The next run should test whether the memory of a heat-bath simulation keeps growing as steeply when the magnet is made larger. For classical Heisenberg spins on a periodic cubic lattice, close to the ordering transition, the autocorrelation time $\tau$ of the squared magnetization $m^2$ rose from 2.1 sweeps at side $L=4$ to 9.2 ± 1.3 at $L=8$, a factor of about 4.3. Does the next doubling, to $L=16$, cost the same factor again, or only about 2? The error curves below show how long the run must be. They are computed from each $\tau$ for a memory that decays exponentially; $\sigma$ is the standard deviation of a single measurement.

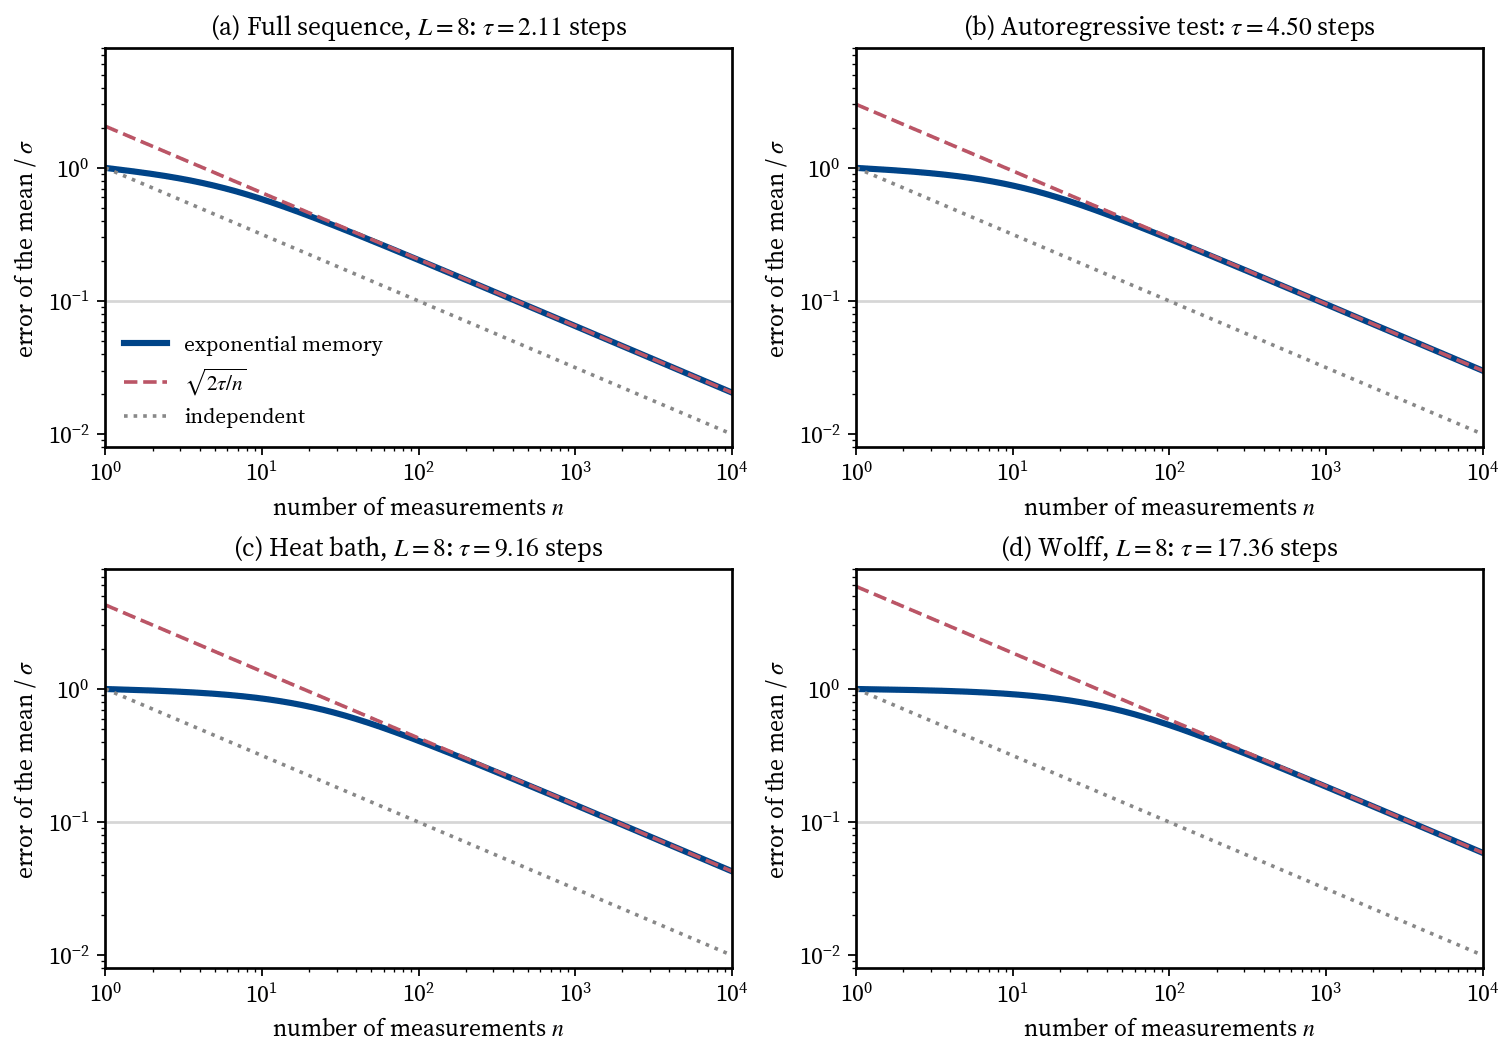

**What sets the length.** In panel (c), find where the blue curve meets the grey horizontal line, and divide that $n$ by the $\tau$ in the title. Do the same in panel (d). The quotients agree within reading accuracy: on the straight part, run length counts only in units of $\tau$.

Now compare the same two panels at $n=10$. Both blue curves are still close to 1, although one $\tau$ is almost twice the other. Runs this short can hardly tell the two memories apart. In (c) the blue curve joins the dashed one at $n$ between 100 and 200, or roughly 10 to 20 $\tau$. If the factor 4.3 holds, $L=16$ has $\tau\approx40$, and its bend ends between about 400 and 800 sweeps.

**The run**

1. Start 64 independent $L=16$ replicas at the same temperature. Discard 500 sweeps each, over ten times the expected $\tau$, and check that the average of $m^2$ has stopped drifting.
2. Record $m^2$ after each of the next $n=2000$ sweeps.
3. Take $\sigma$ from all measurements pooled, and let $s$ be the standard deviation of the 64 replica means, divided by $\sigma$.
4. Invert the dashed law: $\tau=ns^2/2$.

**How to read the result**

| Scatter $s$ | $\tau$ (sweeps) | Growth from $L=8$ |
|---:|---:|---|
| 0.20 | 40 | about 4.3 again |
| 0.135 | 18 | only a doubling |

With 64 replicas, $s$ is known to about 9% and $\tau$ to about 18%. Combined with the 14% error of $\tau$ at $L=8$, this gives the growth factor to about 23%: enough to tell 4.3 ± 1.0 from 2.0 ± 0.5.

**A check that needs no $\tau$.** Cut every replica into quarters and compute the scatter of the quarter means. On the straight part, a quarter of the length doubles the error. If the ratio falls clearly short of 2, the quarters still lie on the bend; extend the runs before trusting step 4.

The same data also deliver the magnetization. Independent replicas do combine as $1/\sqrt{64}$, so $s=0.20$ would fix the mean of $m^2$ to $0.20/8=0.025\,\sigma$. Use panel (c) to estimate how many sweeps one unbroken $L=8$ run would need for that same relative error.